Dear colleague,

The second-harmonic Hall signal of your in-plane CoFeB on β-Ta contains a damping-like torque, a field-like torque together with the Oersted field, and a thermal voltage. Rotating the field isolates the second of these. The other two share one angular shape and are separated by the strength of the field. Here is the derivation, followed by a worked extraction.

## Conventions and premises

Current flows along $x$, the film normal is $z$, and the β-Ta lies below the CoFeB. The current is $I(t)=I_0\sin\omega t$. The applied field has strength $H>0$ and lies in the plane at angle $\varphi$ to the current. The unit vector $\mathbf m$ is the direction of the magnetization.

1. The magnet is a single domain, isotropic in the plane. With saturation magnetization $M_s$ and perpendicular anisotropy constant $K$, its energy density apart from the applied field is
$$-Km_z^2+\tfrac12\mu_0M_s^2m_z^2=\tfrac12\mu_0M_sH_k\,m_z^2,\qquad H_k=M_s-\frac{2K}{\mu_0M_s}>0 .$$
2. The drive is slow compared with magnetic relaxation, so $\mathbf m$ sits at its instantaneous equilibrium.
3. Current-induced tilts are small and are kept to first order.
4. The Hall resistance is
$$R_H=R_A m_z+2R_P m_xm_y .$$
Thus $R_A$ is half the change between $m_z=-1$ and $m_z=+1$, and $R_P$ is the amplitude of the planar Hall signal $R_P\sin2\varphi$. The ordinary Hall effect is left out.
5. Joule heating produces a temperature gradient along $z$ that follows $I^2$ without delay.

The first premise gives $H_k$ a direct meaning. In a field $H_z$ along the normal, the energy density divided by $\mu_0M_s$ is $\tfrac12H_km_z^2-H_zm_z$. Its minimum is at $m_z=H_z/H_k$ until $|H_z|=H_k$, where the magnetization saturates. An out-of-plane sweep therefore gives $H_k$ from the saturation point and $R_A$ from the plateau.

## Which torques the current can exert

Take the β-Ta film to be polycrystalline, with the mirror $y\to-y$ as a symmetry on average. This mirror leaves the current direction and the film normal unchanged. Spin is an axial vector, so its $x$ and $z$ components change sign under the mirror while its $y$ component does not. A spin polarization that the current creates in the nonmagnetic metal must therefore point along $\pm y$.

Spin-orbit coupling is what allows this polarization. Without it, rotating all spins while leaving the orbits alone would be a symmetry of the nonmagnetic metal. No spin direction could then be singled out, and the polarization would vanish.

A torque on $\mathbf m$ is perpendicular to $\mathbf m$. When $\mathbf m$ is not parallel to $y$, the vectors $\mathbf m\times\hat{\mathbf y}$ and $\mathbf m\times(\mathbf m\times\hat{\mathbf y})$ span that perpendicular plane. I take their coefficients to be independent of the direction of $\mathbf m$ and proportional to the current. Written as effective fields, with the torque given by $-\gamma\mu_0\,\mathbf m\times\mathbf H$ and $\gamma>0$, they are

$$\mathbf H_{\rm damping}=H_{DL}\,\mathbf m\times\hat{\mathbf y}\,\sin\omega t,\qquad \mathbf H_{\rm field}=H_{FL}\,\hat{\mathbf y}\,\sin\omega t .$$

The amplitudes $H_{DL}$ and $H_{FL}$ are signed and refer to the peak current.

The Oersted field also points along $y$. Treat the β-Ta as a wide sheet of thickness $t$ with peak current density $j$ along $+x$. A strip of the sheet at lateral distance $y'$ and depth $a$ below the magnet contributes $-a/[2\pi(y'^2+a^2)]$ per unit current to the $y$ component. Summing over strips gives

$$H_{Oe}=-\frac{jt}{2\pi}\int_{-\infty}^{\infty}\frac{a\,dy'}{y'^2+a^2}=-\frac{jt}{2}.$$

The result does not depend on $a$, so it holds for every layer of the sheet. The $z$ components from opposite sides cancel. A uniform current in the CoFeB itself makes a field that is odd about its midplane, so its average over the CoFeB thickness is zero. Define the total transverse field

$$H_T=H_{FL}+H_{Oe}.$$

## The two tilts

Use the unit vectors $\hat{\mathbf r}=(\cos\varphi,\sin\varphi,0)$ and $\hat{\boldsymbol\varphi}=(-\sin\varphi,\cos\varphi,0)$. At peak current write

$$\mathbf m=\hat{\mathbf r}+\delta\,\hat{\boldsymbol\varphi}+\zeta\,\hat{\mathbf z},$$

where $\delta$ is the in-plane rotation and $\zeta$ the out-of-plane tilt. To first order,

$$\hat{\mathbf r}\times\hat{\mathbf y}=\cos\varphi\,\hat{\mathbf z},\qquad \hat{\mathbf y}=\sin\varphi\,\hat{\mathbf r}+\cos\varphi\,\hat{\boldsymbol\varphi}.$$

The energy in premise 1 supplies the field $-H_k\zeta\hat{\mathbf z}$. The total field is therefore

$$\mathbf H_{\rm tot}=(H+H_T\sin\varphi)\hat{\mathbf r}+H_T\cos\varphi\,\hat{\boldsymbol\varphi}+(H_{DL}\cos\varphi-H_k\zeta)\hat{\mathbf z}.$$

Equilibrium means $\mathbf m\times\mathbf H_{\rm tot}=0$. Products of two small quantities drop out, and the $z$ and $\hat{\boldsymbol\varphi}$ components become

$$H_T\cos\varphi-H\delta=0,\qquad (H+H_k)\zeta-H_{DL}\cos\varphi=0 .$$

Hence

$$\delta=\frac{H_T\cos\varphi}{H},\qquad \zeta=\frac{H_{DL}\cos\varphi}{H+H_k}.$$

The different denominators have a simple origin. The applied field alone resists rotation in the plane, while the applied field and $H_k$ together resist a tilt out of it.

## From tilt to second harmonic

At time $t$ both tilts are multiplied by $\sin\omega t$. Expanding the planar Hall term,

$$\sin\!\big(2\varphi+2\delta\sin\omega t\big)\simeq\sin2\varphi+2\delta\cos2\varphi\,\sin\omega t ,$$

so the Hall voltage is

$$V_H=I_0\sin\omega t\,\Big[R_P\sin2\varphi+\big(R_A\zeta+2R_P\,\delta\cos2\varphi\big)\sin\omega t\Big].$$

The first term gives $R_P$ from the first harmonic. The second contains

$$\sin^2\omega t=\tfrac12(1-\cos2\omega t).$$

I define $R_{2\omega}$ as the coefficient of $-\cos2\omega t$ in the voltage, divided by $I_0$. The magnetic part is then $\tfrac12R_A\zeta+R_P\,\delta\cos2\varphi$. The factor one half survives in the first term and is cancelled in the second by the derivative of $\sin2\varphi$.

For the thermal part, the anomalous Nernst field is along $\hat{\mathbf z}\times\mathbf m$, whose $y$ component is $m_x$. Its voltage is $CI^2m_x$, with a signed constant $C$ that includes the device geometry. To leading order $m_x=\cos\varphi$, so the same time factor gives $R_{th}\cos\varphi$ with $R_{th}=CI_0/2$.

Adding the parts gives the result:

$$\boxed{R_{2\omega}=\frac{R_A}{2}\frac{H_{DL}\cos\varphi}{H+H_k}+R_P\frac{H_{FL}+H_{Oe}}{H}\cos2\varphi\cos\varphi+R_{th}\cos\varphi}$$

Reversing the phase of your second-harmonic reference changes the sign of all three terms. Defining the damping-like field with $\hat{\mathbf y}\times\mathbf m$ changes the sign of $H_{DL}$ alone.

## What the angle separates, and what it does not

All three terms change sign under $\varphi\to\varphi+\pi$, so reversing the field does not distinguish them. A full rotation does more, because

$$\cos2\varphi\cos\varphi=\tfrac12(\cos\varphi+\cos3\varphi).$$

Define the angular amplitudes

$$a_n=\frac1\pi\int_0^{2\pi}R_{2\omega}(\varphi)\cos n\varphi\,d\varphi .$$

Orthogonality of the cosines gives

$$a_3=\frac{R_PH_T}{2H},\qquad a_1=\frac{R_AH_{DL}}{2(H+H_k)}+R_{th}+\frac{R_PH_T}{2H}.$$

The third angular harmonic thus yields $H_T=2Ha_3/R_P$. The first still contains a field-like part, which you remove by subtraction:

$$D(H)=a_1-a_3=\frac{R_AH_{DL}}{2(H+H_k)}+R_{th}.$$

You can also reach $D$ at a single angle. At $\varphi=\pi/4$ the factor $\cos2\varphi$ vanishes, and $R_{2\omega}=D/\sqrt2$.

No choice of angle can split $D$, since both of its parts multiply $\cos\varphi$. Two field strengths $H_1<H_2$ can, provided $R_{th}$ is the same at both. Write $D_i=D(H_i)$. Subtracting the two values of $D$ eliminates $R_{th}$:

$$H_{DL}=\frac{2(D_1-D_2)}{R_A}\,\frac{(H_1+H_k)(H_2+H_k)}{H_2-H_1}.$$

Multiplying each $D_i$ by $H_i+H_k$ makes the damping-like part constant, and subtraction then eliminates it:

$$R_{th}=\frac{(H_2+H_k)D_2-(H_1+H_k)D_1}{H_2-H_1}.$$

## A worked extraction

Consider a model bilayer of the β-Ta/CoFeB kind. Its assumed parameters are $R_A=$ 2 Ω, $R_P=$ 0.1 Ω and $\mu_0H_k=$ 0.6 T. The β-Ta is 5 nm thick and carries a peak current density of 10¹¹ A/m². The following readings are made up for the exercise:

| $\mu_0H$ (T) | $a_1$ (mΩ) | $a_3$ (mΩ) |
|---|---|---|
| 0.1 | 2.73 | 0.500 |
| 0.4 | 1.93 | 0.125 |

**Field-like part.** The product $Ha_3$ is the same in both rows, as the $1/H$ law requires. It gives $\mu_0H_T=$ 1 mT. The Oersted contribution is $\mu_0H_{Oe}=-\mu_0jt/2=$ −0.314 mT, which leaves $\mu_0H_{FL}=$ 1.31 mT. Here the Oersted field opposes the field-like torque, so $H_{FL}$ is larger than $H_T$.

**Damping-like and thermal parts.** The subtraction gives $D_1=$ 2.23 mΩ and $D_2=$ 1.80 mΩ. The two-field formulas then yield

- $\mu_0H_{DL}=$ 0.992 mT,
- $R_{th}=$ 0.813 mΩ.

**What the two subtractions are worth.** If you put $a_1$ in place of $D$ in the two-field formula, you obtain 1.87 mT for the damping-like field. If you subtract $a_3$ but assign all of $D_1$ to the damping-like torque, you obtain 1.56 mT. Both values exceed the model's $\mu_0H_{DL}$, the first through the field-like part and the second through the thermal voltage.

Subtracting $a_3$ from $a_1$, and then $R_{th}$ from $D$, is drawn here against the applied field, with $R_A=$ 2 Ω, $R_P=$ 0.1 Ω, $\mu_0H_k=$ 0.6 T and the extracted $H_T$, $H_{DL}$ and $R_{th}$ held fixed. The gap between $a_1$ and $D$ is the field-like part, which closes as $1/H$. The gap between $D$ and the level $R_{th}$ is the damping-like part, which falls more slowly and is still clearly open at the highest field shown.

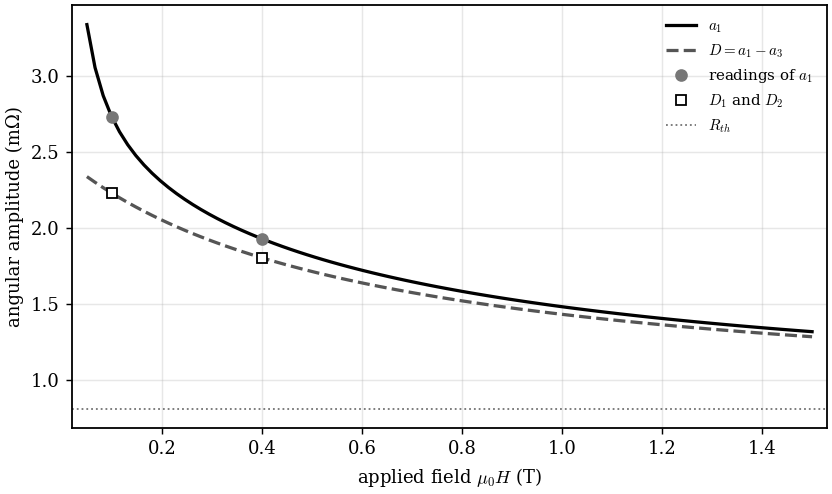

**Uncertainty.** Suppose the four amplitudes carry independent standard uncertainties $u=$ 0.0100 mΩ, with the other inputs taken as known. Then $D_1-D_2$ has standard uncertainty $2u$, and

$$u(H_{DL})=\frac{4u}{R_A}\,\frac{(H_1+H_k)(H_2+H_k)}{H_2-H_1},$$

which amounts to 0.047 mT in $\mu_0H_{DL}$.

**Size of the tilts.** At $\varphi=0$ and the lower field, the peak tilts are $\zeta=$ 0.00142 and $\delta=$ 0.0100 rad. Both are small compared with one, as premise 3 requires.

For this model bilayer, then, the peak current produces a damping-like field of 0.992 mT and a field-like field of 1.31 mT.